# Indium memory of a resolving slit in a BF₂⁺ run

**Student:** Indium is left on a resolving slit, and a BF$_2^+$ run begins. How fast does the indium go, and how much of it can reach the wafer?

**Lecturer:** Take the struck part of the slit, of area $A_a$, and give it a surface layer that the beam keeps well mixed. The layer holds $N_w$ atoms of all kinds per unit slit area, and $N_w$ stays fixed. A fraction $c$ of these atoms is indium, with $c=c_0>0$ at the start. Each BF$_2^+$ ion ejects on average $Y>0$ atoms of all kinds from the layer. If $F$ is the number of ions per unit slit area since the start, then

$$c(F)=c_0\,e^{-YF/N_w}.$$

Let $g$ be the fraction of ejected indium atoms that arrive on the wafer and stay there. Averaged over the wafer area $A_w$, the indium dose satisfies

$$D(F)=g\,N_w c_0\frac{A_a}{A_w}\left(1-e^{-YF/N_w}\right)\le D_{\max}=g\,N_w c_0\frac{A_a}{A_w}.$$

**Student:** May I insert the dose set on the implanter for $F$?

**Lecturer:** No. That dose counts ions that pass the slit and land on the wafer. $F$ counts ions that strike the slit, per unit slit area. $Y$ is counted per molecular ion, so one BF$_2^+$ is one ion in $F$, although it carries three atoms.

**Student:** If atoms leave, how can $N_w$ stay fixed?

**Lecturer:** By refilling. Let $r$ be the mean number of atoms per ion that stay in the layer, and take $r\le Y$. The remaining $Y-r$ places are filled by slit material from below as the surface recedes. We assume that this material and the beam contain no indium, and that ejected indium does not return to the slit.

## First derivation: a balance for the layer

**Student:** Then derive the decay.

**Lecturer:** Let the fluence rise by $dF$. Per unit slit area, $Y\,dF$ atoms leave. Without preferential sputtering, indium leaves in proportion to its share of the layer, so the indium loss is $Yc\,dF$. The refill brings none. The layer holds $N_wc$ indium atoms per unit area, and therefore

$$N_w\,dc=-Yc\,dF .$$

With constant $Y$ and $N_w$, separate the variables and integrate from the start:

$$\int_{c_0}^{c}\frac{dc'}{c'}=-\frac{Y}{N_w}\int_0^F dF' \quad\Rightarrow\quad \ln\frac{c}{c_0}=-\frac{YF}{N_w}.$$

Exponentiation gives the stated $c(F)$.

**Student:** The beam keeps ejecting atoms for as long as it runs. Why does the wafer dose not grow without limit?

**Lecturer:** Add up the ejected indium per unit slit area:

$$\int_0^F Yc(F')\,dF'=Yc_0\int_0^F e^{-YF'/N_w}\,dF'=N_wc_0\left(1-e^{-YF/N_w}\right).$$

Multiply by $A_a$ to get the number of indium atoms ejected, by $g$ to get the number that arrive, and divide by $A_w$ to get the mean dose. That is $D(F)$. The bracket rises with $F$ and tends to 1, so $D$ rises towards $D_{\max}$ and stays below it at every finite fluence.

**Student:** $Y$ has dropped out of the ceiling. Shouldn't a larger yield put more indium on the wafer?

**Lecturer:** It puts it there sooner. The initial ejection per ion is $Yc_0$, and the decay fluence is $N_w/Y$. Their product is $N_wc_0$, the indium present per unit slit area at the start.

**Student:** And if the beam deposits more than it removes, so that $r>Y$?

**Lecturer:** Then a layer of fixed $N_w$ moves outward and leaves $r-Y$ atoms per ion behind at its lower edge, with indium fraction $c$. The total indium loss from the layer becomes $Yc+(r-Y)c=rc$ per ion. The decay is then $c=c_0e^{-rF/N_w}$, and the ejected part adds up to

$$\int_0^\infty Yc_0e^{-rF/N_w}\,dF=\frac{Y}{r}N_wc_0<N_wc_0 .$$

The ceiling survives while the buried indium stays buried, but the decay law changes. That is why the stated law carries the premise $r\le Y$.

## Second derivation: the fate of one atom

**Student:** The first derivation treats $c$ as a smooth quantity. Atoms leave one by one. Can you get the result without a differential equation?

**Lecturer:** Yes, by counting. The layer holds $N=N_wA_a$ atoms, and $n=FA_a$ ions arrive one after another. Ion number $j$ ejects $K_j$ atoms. The numbers $K_j$ are independent, have mean $Y$, and are never smaller than the number of atoms that the same ion leaves in the layer. After each ion, indium-free atoms restore the total to $N$.

Mark one indium atom. Good mixing and the absence of preferential sputtering now mean that each ion picks its $K_j$ atoms with equal chance from all $N$, whatever happened before. Of all sets of $K$ atoms, the share that contains the marked one is

$$\binom{N-1}{K-1}\bigg/\binom{N}{K}=\frac{K}{N}.$$

**Student:** But $K_j$ fluctuates from ion to ion. Doesn't that spoil the survival probability?

**Lecturer:** For given numbers $K_j$, the marked atom survives all $n$ ions with probability $\prod_j(1-K_j/N)$. Since the $K_j$ are independent, the mean of the product is the product of the means:

$$S_n=\left(1-\frac{Y}{N}\right)^n .$$

The spread of $K_j$ cancels, and its mean stays.

**Student:** That is a power, not an exponential.

**Lecturer:** Put $x=Y/N$ and take $x\le 1/2$. The logarithmic series gives

$$0\le-\ln(1-x)-x=\sum_{k\ge2}\frac{x^k}{k}\le\frac{x^2}{2(1-x)}\le x^2 .$$

Multiply by $n$ and use $n/N=F/N_w$:

$$0\le-\ln S_n-\frac{YF}{N_w}\le\frac{F}{N_w}\frac{Y^2}{N}.$$

At fixed $F/N_w$ and $Y$, the right side vanishes as $N\to\infty$. Hence $S_n\to e^{-YF/N_w}$. The layer began with $c_0N$ indium atoms, each with this survival probability, so the expected indium fraction is $c_0S_n\to c_0e^{-YF/N_w}$.

**Student:** The indium atoms compete for places among the ejected ones. Are their fates independent?

**Lecturer:** They need not be. The expected number of survivors is the sum of the individual survival probabilities, and this holds for dependent fates too.

**Student:** Now the wafer dose, again without integrating $c$.

**Lecturer:** To be ejected by ion $j$, the marked atom must survive the first $j-1$ ions and then be picked. Summing over the ions gives a geometric series:

$$\sum_{j=1}^{n}\frac{Y}{N}\left(1-\frac{Y}{N}\right)^{j-1}=1-S_n .$$

An ejected atom reaches the wafer and stays with probability $g$. The expected mean dose is therefore

$$D=\frac{g\,c_0N(1-S_n)}{A_w}=g\,N_wc_0\frac{A_a}{A_w}(1-S_n)\le D_{\max}.$$

The inequality holds at finite $N$, because $S_n\ge0$. For $N\to\infty$ the bracket becomes the one from the first derivation.

## A model slit in numbers

**Student:** Give me a case in which I can see the ceiling at work.

**Lecturer:** Take a model slit with assumed values $N_w=$ 5 × 10¹⁶ cm$^{-2}$, $c_0=$ 0.02, $Y=$ 4 and $g=$ 0.001. An ion carries three atoms, so $r\le3<Y$, and the refill premise is met. Let the struck area be 2 cm$^2$, the wafer diameter 300 mm, and the ion current on the slit $I=$ 0.05 mA, spread evenly. For singly charged ions and elementary charge $e$, the fluence after time $t$ is

$$F=\frac{It}{eA_a}.$$

After 120 s, $F$ is 1.87 × 10¹⁶ cm$^{-2}$. The indium fraction has fallen to 0.00447, and the wafer has received 2.20 × 10⁹ cm$^{-2}$ of a possible $D_{\max}=$ 2.83 × 10⁹ cm$^{-2}$. Replacing the power by the exponential shifts the exponent by at most 6.0 × 10⁻¹⁷.

The plot below shows the wafer dose $D$ against time for the assumed yield and for twice and four times that yield, with $N_w$, $c_0$, $g$, both areas and the ion current of 0.05 mA held fixed. A larger yield brings the indium to the wafer sooner, but all three curves level off towards the same ceiling $D_{\max}$.

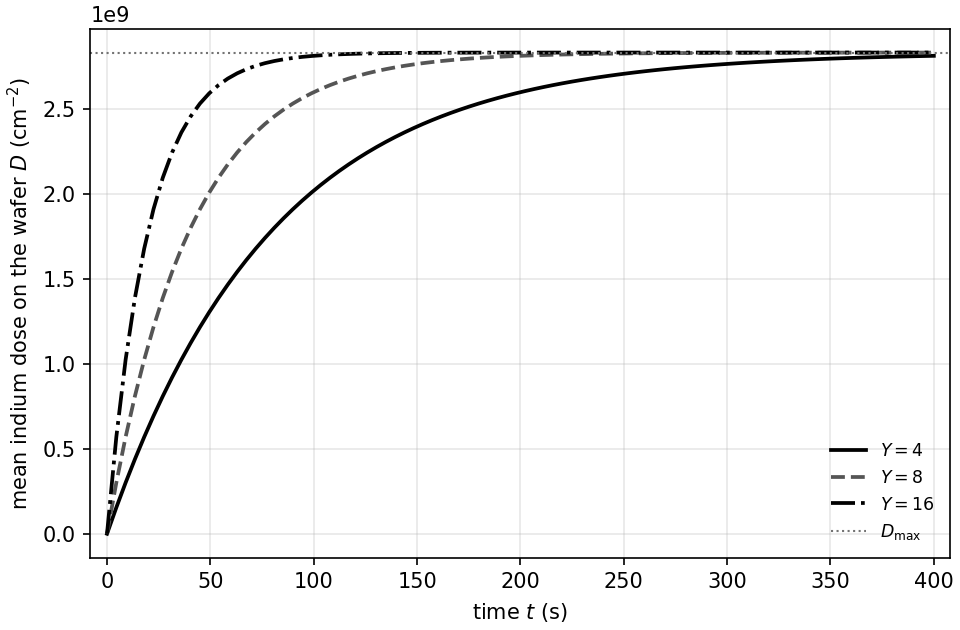

**Student:** Suppose I run the beam on a dummy wafer first. When may I load product wafers?

**Lecturer:** Set a limit $D_t$ on the indium that can still come. After fluence $F$, the remaining indium can add at most $D_{\max}-D(F)=D_{\max}e^{-YF/N_w}$. Setting this equal to $D_t<D_{\max}$ gives

$$t=\frac{eA_a}{I}\,\frac{N_w}{Y}\ln\frac{D_{\max}}{D_t}.$$

For $D_t=$ 10⁸ cm$^{-2}$, the model needs 268 s. If several product wafers of equal area follow one another, $D_t$ limits the sum of their mean doses.

**Student:** My beam does not strike the slit evenly. Let half the area receive $F(1+\delta)$ and the other half $F(1-\delta)$, with $0<\delta<1$.

**Lecturer:** Apply the decay law to each half, without exchange between them. With $u=YF/N_w$, the mean indium fraction is

$$\frac{c_0}{2}\left(e^{-u(1+\delta)}+e^{-u(1-\delta)}\right)=c_0e^{-u}\cosh(u\delta).$$

For $F>0$ this exceeds $c_0e^{-u}$, so the dummy run must last longer than the formula for even illumination says. The ceiling stands, since neither half can give up more than $N_wc_0$ per unit area.

## What each route assumes

**Student:** Which premises do the two routes share?

**Lecturer:** For the decay law, both use a well-mixed layer with fixed $N_w$, no preferential sputtering, an indium-free refill and beam, and no return of ejected indium. For the dose, both use a transfer fraction $g$ that is the same for early and late ejection.

**Student:** And what does each one add?

**Lecturer:** The balance assumes that $c$ may be treated as a differentiable function of fluence and that $Y$ describes the mean loss at each fluence. It does not ask how the number of ejected atoms is distributed. It also extends to a yield that changes during the run: $YF$ is then replaced by $\int_0^F Y(F')\,dF'$.

The counting route assumes separate ions, independent $K_j$ with a common mean, an equal chance for every atom at every ion, and complete refilling between ions. It needs $N\to\infty$ for the exponential, but not for the ceiling.

**Student:** If mixing is poor, do I lose the ceiling as well?

**Lecturer:** No. Suppose the slit starts with $N_wc_0A_a$ indium atoms, each leaves at most once, and each one that leaves reaches the wafer and stays with probability $g$. The expected number on the wafer is then at most $gN_wc_0A_a$. Division by $A_w$ gives $D_{\max}$, with no premise about mixing, preferential sputtering or the value of $Y$. Those premises set the pace of the decay; the initial indium inventory and $g$ set the ceiling.